# Appendix A. Bipolar-free reverse current of a SiC MOSFET with a cell-integrated Schottky diode

With its channel off, a vertical n-channel MOSFET with an embedded Schottky contact can carry reverse current through that contact, through the p-body junction, or through both. This appendix derives the largest current density at which the body junction stays off. It then infers that limit and its uncertainty for a model SiC cell at 175 °C from voltages read at smaller currents.

## A.1 Model and conventions

The terminal voltage $V$ is the source potential minus the drain potential, and the current density $J$ is positive from source to drain. All current densities and specific resistances refer to the whole active area of the chip. The premises are as follows.

1. The state is steady, the temperature is uniform and the channel carries no current.
2. The Schottky branch and the body branch both begin at the source metal and end at one common node above the drift layer. The voltage across either branch is $u$.
3. Each branch is a threshold voltage in series with a constant positive resistance. The Schottky branch has threshold $V_\mathrm{SB}$ and resistance $R_\mathrm{loc}$, which comprises everything between the contact and the node. The body branch has threshold $V_\mathrm{pn}>V_\mathrm{SB}>0$ and resistance $R_\mathrm{b}$.
4. The node is joined to the drain by the constant common resistance $R_\mathrm{c}=R_\mathrm{sub}+\rho L$. Here $\rho$ and $L$ are the resistivity and thickness of the drift layer, and $R_\mathrm{sub}$ belongs to the substrate and its back contact.

The branch currents and the terminal quantities are then

$$J_\mathrm{S}=\frac{\max(0,\,u-V_\mathrm{SB})}{R_\mathrm{loc}},\qquad J_\mathrm{B}=\frac{\max(0,\,u-V_\mathrm{pn})}{R_\mathrm{b}},\tag{A1}$$

$$J=J_\mathrm{S}+J_\mathrm{B},\qquad V=u+R_\mathrm{c}J.\tag{A2}$$

Conduction is called bipolar-free when $J_\mathrm{B}=0$.

## A.2 The bipolar-free limit

For $u>V_\mathrm{SB}$ the sum $J_\mathrm{S}+J_\mathrm{B}$ increases strictly with $u$, so each positive $J$ fixes one value of $u$. The body branch is off for $u\le V_\mathrm{pn}$, which is therefore equivalent to $J\le J_\mathrm{max}$ with

$$\boxed{J_\mathrm{max}=\frac{V_\mathrm{pn}-V_\mathrm{SB}}{R_\mathrm{loc}}}\tag{A3}$$

The common resistance is absent from (A3) because its voltage drop lies outside the loop formed by the two branches. It does enter the terminal characteristic, which for $0<J\le J_\mathrm{max}$ is

$$V=V_\mathrm{SB}+(R_\mathrm{loc}+R_\mathrm{sub}+\rho L)\,J.\tag{A4}$$

This line ends at the knee voltage

$$V_\mathrm{k}=V_\mathrm{pn}+R_\mathrm{c}J_\mathrm{max}.\tag{A5}$$

Beyond the knee, $u=V_\mathrm{pn}+R_\mathrm{b}J_\mathrm{B}$ gives $J_\mathrm{S}=J_\mathrm{max}+R_\mathrm{b}J_\mathrm{B}/R_\mathrm{loc}$, and hence

$$J_\mathrm{B}=\frac{R_\mathrm{loc}}{R_\mathrm{loc}+R_\mathrm{b}}\,(J-J_\mathrm{max}).\tag{A6}$$

The slope $dV/dJ$ thus drops at the knee from $R_\mathrm{c}+R_\mathrm{loc}$ to $R_\mathrm{c}+R_\mathrm{loc}R_\mathrm{b}/(R_\mathrm{loc}+R_\mathrm{b})$.

Now let the Schottky diode be a separate chip, connected across the terminals of a MOSFET that has no Schottky contact. Give it the same area, the same $V_\mathrm{SB}$ and $R_\mathrm{loc}$, and a resistance $R_\mathrm{c}$ of its own. While the body junction is off, the MOSFET's drift layer carries no current and drops no voltage, so the junction sees the full terminal voltage (A4). Setting $V=V_\mathrm{pn}$ gives

$$J_\mathrm{ext}=\frac{V_\mathrm{pn}-V_\mathrm{SB}}{R_\mathrm{loc}+R_\mathrm{c}},\qquad \frac{J_\mathrm{max}}{J_\mathrm{ext}}=1+\frac{R_\mathrm{c}}{R_\mathrm{loc}}.\tag{A7}$$

## A.3 The data

By (A4), the characteristic of one structure below its knee determines $V_\mathrm{SB}$ and the sum $R_\mathrm{loc}+R_\mathrm{sub}+\rho L$. It contains no information on $V_\mathrm{pn}$ or on the division of that sum. Three additions close the gap: a series of drift thicknesses separates $\rho$, a substrate reading separates $R_\mathrm{sub}$, and a reference structure without Schottky contact gives $V_\mathrm{pn}$.

All readings in this appendix are made for the exercise and rounded as data are; the parameters inferred from them belong to the model cell. Three structures differ in $L$ and are otherwise identical. The reference structure has the middle thickness and the same body branch.

**Table A1.** Terminal voltages in V at 175 °C.

| Structure | $L$ (µm) | at 100 A/cm² | at 250 A/cm² | at 400 A/cm² |
|---|---|---|---|---|
| 1 | 6 | 1.21 | 1.69 | 2.20 |
| 2 | 10 | 1.26 | 1.88 | 2.47 |
| 3 | 14 | 1.34 | 2.06 | 2.75 |
| Reference | 10 | 2.72 | 3.12 | 3.50 |

Each voltage has an independent error of zero mean and standard deviation $\sigma$ = 10 mV, rounding included. The substrate reading is $R_\mathrm{sub}$ = 0.30 mΩ cm², with an independent standard deviation $\sigma_\mathrm{sub}$ = 0.05 mΩ cm². Currents and thicknesses are taken as free of random error. The unknowns are $V_\mathrm{SB}$, $V_\mathrm{pn}$, $R_\mathrm{loc}$, $R_\mathrm{b}$ and $\rho$.

## A.4 Inversion

Suppose, subject to the check below, that the nine readings of structures 1 to 3 lie below the knee. Label them $V_{ik}$, with current $J_i$ and thickness $L_k$. With the means $\bar J$ and $\bar L$, define

$$\ell_k=L_k-\bar L,\quad S_J=\sum_i(J_i-\bar J)^2,\quad S_L=\sum_k\ell_k^2,\quad Q=\sum_iJ_i^2.$$

Equation (A4) becomes

$$V_{ik}=\bar V+\bar R\,(J_i-\bar J)+\rho\,J_i\ell_k,\tag{A8}$$

where $\bar R=R_\mathrm{loc}+R_\mathrm{sub}+\rho\bar L$ and $\bar V=V_\mathrm{SB}+\bar R\bar J$. The three regressors $1$, $J_i-\bar J$ and $J_i\ell_k$ are mutually orthogonal over the nine points, because $\sum_i(J_i-\bar J)=0$ and $\sum_k\ell_k=0$. The least-squares equations therefore decouple, and the coefficient of a regressor $x$ is $\sum xV/\sum x^2$:

$$\bar V=\frac19\sum_{ik}V_{ik},\qquad \bar R=\frac{\sum_{ik}(J_i-\bar J)V_{ik}}{3S_J},\qquad \rho=\frac{\sum_{ik}J_i\ell_kV_{ik}}{QS_L}.\tag{A9}$$

The data give $\bar V$ = 1.873 V and $\bar R$ = 4.011 mΩ cm². The Schottky parameters follow as

$$V_\mathrm{SB}=\bar V-\bar R\bar J,\qquad R_\mathrm{loc}=\bar R-\rho\bar L-R_\mathrm{sub}.\tag{A10}$$

The reference structure has $J_\mathrm{S}=0$ and obeys $V=V_\mathrm{pn}+(R_\mathrm{b}+R_\mathrm{c})J$. Its readings $W_i$, with mean $\bar W$, have the least-squares slope $R_\mathrm{ref}=\sum_i(J_i-\bar J)W_i/S_J$. Since its thickness equals $\bar L$,

$$V_\mathrm{pn}=\bar W-R_\mathrm{ref}\bar J,\qquad R_\mathrm{b}=R_\mathrm{ref}-\rho\bar L-R_\mathrm{sub}.\tag{A11}$$

**Table A2.** Inferred parameters, with the standard deviations derived in Section A.5.

| Parameter | Estimate | Standard deviation | Unit |
|---|---|---|---|
| $V_\mathrm{SB}$ | 0.871 | 0.008 | V |
| $V_\mathrm{pn}$ | 2.463 | 0.013 | V |
| $R_\mathrm{loc}$ | 1.96 | 0.07 | mΩ cm² |
| $R_\mathrm{b}$ | 0.55 | 0.08 | mΩ cm² |
| $\rho$ | 1.75 | 0.04 | Ω cm |

Equation (A3) now gives $J_\mathrm{max}$ = 812 A/cm². This exceeds the largest current in Table A1, as the fit supposed. The squared residuals of (A8), summed and divided by $\sigma^2$, give $\chi^2$ = 5.3 for six degrees of freedom.

The largest reading of structure 3, 2.75 V, exceeds $V_\mathrm{pn}$. The junction nevertheless sees $u=V_\mathrm{SB}+R_\mathrm{loc}J$ = 1.66 V at that point and is off. Table A3 applies (A5) and (A7) to the three thicknesses, which share one value of $J_\mathrm{max}$.

The current density $J$ is varied in the figure, which shows the nine readings and the voltages $V$ and $u$ from (A1) and (A2) for $L$ = 6, 10 and 14 µm, with the parameters of Table A2 at 175 °C. The terminal voltage rises faster for a thicker drift layer and passes $V_\mathrm{pn}$ well before the knee. The branch voltage $u$ is the same in all three structures and reaches $V_\mathrm{pn}$ only at $J_\mathrm{max}$ = 812 A/cm², so the three knees lie at one current, about twice the largest at which the voltages were read.

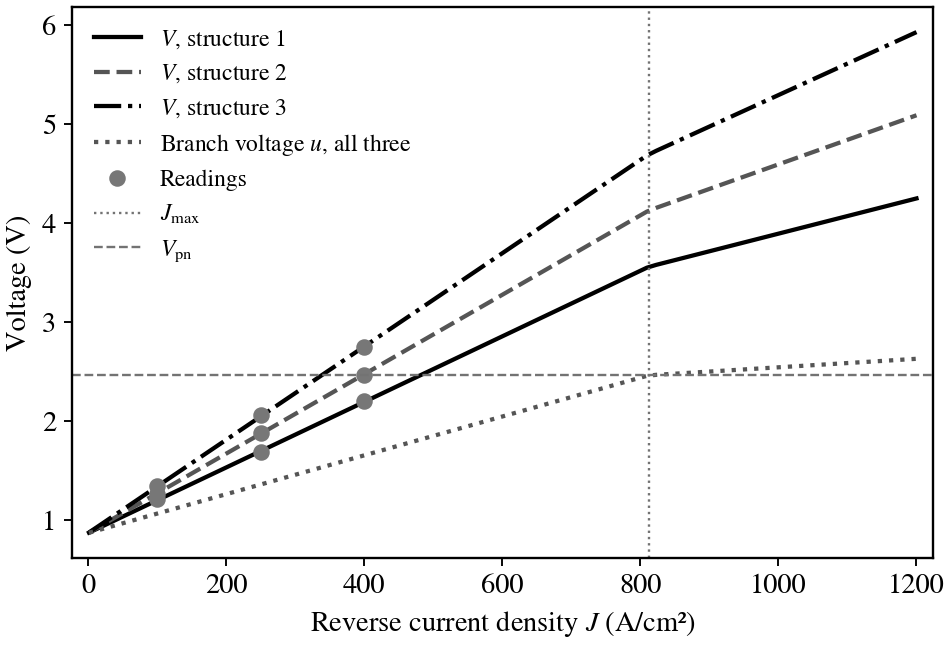

**Table A3.** Knee voltage of the integrated cell and limit with an external diode.

| $L$ (µm) | $R_\mathrm{c}$ (mΩ cm²) | $V_\mathrm{k}$ (V) | $J_\mathrm{ext}$ (A/cm²) | $J_\mathrm{max}/J_\mathrm{ext}$ |
|---|---|---|---|---|
| 6 | 1.35 | 3.56 | 481 | 1.69 |
| 10 | 2.05 | 4.13 | 397 | 2.05 |
| 14 | 2.75 | 4.70 | 338 | 2.40 |

## A.5 Propagation of errors

For independent errors of equal variance, the coefficients of two regressors $x$ and $y$ in (A9) have the covariance $\sigma^2\sum xy/(\sum x^2\sum y^2)$. By orthogonality, $\bar V$, $\bar R$ and $\rho$ are uncorrelated, with

$$\sigma_{\bar V}^2=\frac{\sigma^2}{9},\qquad \sigma_{\bar R}^2=\frac{\sigma^2}{3S_J},\qquad \sigma_\rho^2=\frac{\sigma^2}{QS_L}.\tag{A12}$$

Likewise $\bar W$ and $R_\mathrm{ref}$ are uncorrelated, with variances $\sigma^2/3$ and $\sigma^2/S_J$. The linear relations (A10) and (A11) then give

$$\sigma_\mathrm{SB}^2=\sigma_{\bar V}^2+\bar J^2\sigma_{\bar R}^2,\qquad \sigma_\mathrm{loc}^2=\sigma_{\bar R}^2+\bar L^2\sigma_\rho^2+\sigma_\mathrm{sub}^2,$$

$$\sigma_\mathrm{pn}^2=\sigma^2\left(\frac13+\frac{\bar J^2}{S_J}\right),\qquad \sigma_\mathrm{b}^2=\frac{\sigma^2}{S_J}+\bar L^2\sigma_\rho^2+\sigma_\mathrm{sub}^2.\tag{A13}$$

Both $V_\mathrm{SB}$ and $R_\mathrm{loc}$ contain $\bar R$, so they have the covariance $-\bar J\sigma_{\bar R}^2$ and a correlation coefficient of -0.36. To account for this, write (A3) in the five uncorrelated quantities:

$$J_\mathrm{max}=\frac{V_\mathrm{pn}-\bar V+\bar R\bar J}{\bar R-\rho\bar L-R_\mathrm{sub}}.$$

To first order in the errors,

$$R_\mathrm{loc}\,\delta J_\mathrm{max}=\delta V_\mathrm{pn}-\delta\bar V-(J_\mathrm{max}-\bar J)\,\delta\bar R+J_\mathrm{max}\left(\bar L\,\delta\rho+\delta R_\mathrm{sub}\right).\tag{A14}$$

Squaring and averaging removes the cross terms and leaves the variance of $J_\mathrm{max}$:

$$\sigma_J^2=\frac{\sigma_\mathrm{pn}^2+\sigma_{\bar V}^2+(J_\mathrm{max}-\bar J)^2\sigma_{\bar R}^2+J_\mathrm{max}^2\left(\bar L^2\sigma_\rho^2+\sigma_\mathrm{sub}^2\right)}{R_\mathrm{loc}^2}.\tag{A15}$$

**Table A4.** Contributions to $\sigma_J$, which add in quadrature.

| Source | Contribution (A/cm²) | Share of variance (%) |
|---|---|---|
| $V_\mathrm{pn}$ | 6.7 | 5.8 |
| $\bar V$ | 1.7 | 0.4 |
| $\bar R$ | 7.8 | 7.9 |
| $\rho$ | 15.2 | 30.0 |
| $R_\mathrm{sub}$ | 20.7 | 55.8 |

The result is $J_\mathrm{max}$ = (812 ± 28) A/cm², a relative uncertainty of 3.4 %. The two largest contributions come from $R_\mathrm{sub}$ and $\rho$. Although the common resistance drops out of the limit itself, its error enters the estimate, because $R_\mathrm{loc}$ is obtained by subtracting it from the terminal slope.

The external limit requires no such subtraction. At $L=\bar L$ its denominator is $\bar R$, and

$$\bar R\,\delta J_\mathrm{ext}=\delta V_\mathrm{pn}-\delta\bar V-(J_\mathrm{ext}-\bar J)\,\delta\bar R.\tag{A16}$$

This gives $J_\mathrm{ext}$ = (397.1 ± 3.5) A/cm², with the smaller relative uncertainty of 0.89 %. A required reverse current of 600 A/cm² lies more than three standard deviations below $J_\mathrm{max}$ and above every $J_\mathrm{ext}$ in Table A3.

Errors shared by all readings follow from the same formulas. A common voltage offset shifts $V_\mathrm{pn}$ and $\bar V$ equally and cancels in (A14). A common scale error in the thicknesses leaves $\rho\bar L$, and hence $J_\mathrm{max}$, unchanged. A common offset $\delta L$ in the thicknesses leaves $\rho$ unchanged but shifts the inferred $R_\mathrm{loc}$ by $-\rho\,\delta L$. To first order $\delta J_\mathrm{max}/J_\mathrm{max}=\rho\,\delta L/R_\mathrm{loc}$, so thicknesses overstated by 0.2 µm raise the inferred limit by 1.8 %.

## A.6 Test of the common node

To test premise 2, let the branches join deeper, so that a fraction $f$ of the drift resistance belongs to the Schottky branch. Then $R_\mathrm{loc}$ is replaced by $R_\mathrm{loc}+f\rho L$ and $R_\mathrm{c}$ by $R_\mathrm{sub}+(1-f)\rho L$. Their sum is unchanged, so the readings below the knee cannot determine $f$. The knee current, however, becomes

$$J_\mathrm{k}(L)=\frac{\Delta V}{R_\mathrm{loc}+f\rho L},\qquad \Delta V=V_\mathrm{pn}-V_\mathrm{SB}.\tag{A17}$$

Two further made readings locate the change of slope at $J_\mathrm{k1}$ = 820 A/cm² in structure 1 and $J_\mathrm{k3}$ = 800 A/cm² in structure 3. Each has an independent standard deviation $\sigma_\mathrm{k}$ = 20 A/cm². The difference of their reciprocals eliminates $R_\mathrm{loc}$:

$$f=C\left(\frac1{J_\mathrm{k3}}-\frac1{J_\mathrm{k1}}\right),\qquad C=\frac{\Delta V}{\rho\,(L_3-L_1)}.\tag{A18}$$

The estimates $V_\mathrm{pn}$, $V_\mathrm{SB}$ and $\rho$ are mutually uncorrelated, so to first order

$$\sigma_f^2=C^2\sigma_\mathrm{k}^2\left(\frac1{J_\mathrm{k1}^4}+\frac1{J_\mathrm{k3}^4}\right)+f^2\left(\frac{\sigma_\mathrm{pn}^2+\sigma_\mathrm{SB}^2}{\Delta V^2}+\frac{\sigma_\rho^2}{\rho^2}\right).\tag{A19}$$

The readings give $f$ = 0.035 ± 0.049. This is within one standard deviation of the common-node value $f=0$ and more than ten below $f=1$, the value for an unshared drift layer. The mean knee current, 810 A/cm², also agrees with the predicted $J_\mathrm{max}$ within the standard deviation of their difference, $(\sigma_J^2+\sigma_\mathrm{k}^2/2)^{1/2}$ = 31 A/cm².

## A.7 Temperature of the junction threshold

Assume that $V_\mathrm{pn}$ is the voltage at which $\exp[(qV_\mathrm{pn}-E_\mathrm{g})/k_\mathrm{B}T]$ reaches a fixed level $e^{-\Lambda}$. Here $q$ is the elementary charge, $k_\mathrm{B}$ the Boltzmann constant and $T$ the absolute temperature, and both the band gap $E_\mathrm{g}$ and $\Lambda$ are assumed independent of $T$. Then

$$V_\mathrm{pn}(T)=\frac{E_\mathrm{g}-\Lambda k_\mathrm{B}T}{q}.\tag{A20}$$

With the compiled 4H-SiC value $E_\mathrm{g}$ = 3.26 eV (Deguchi 2016, temperature not stated), the threshold inferred at 175 °C gives $\Lambda$ = 20.6. Since $\Lambda$ is positive, the model's threshold falls on heating, by 1.78 mV/K, and at 25 °C it is 2.73 V.

Inserting this cooler threshold into (A3), with $V_\mathrm{SB}$ and $R_\mathrm{loc}$ kept at their values for 175 °C, would give 948 A/cm². That overstates the bipolar-free current of the hot cell by 136 A/cm², or 4.9 times $\sigma_J$. All three quantities in (A3) must therefore refer to the operating temperature.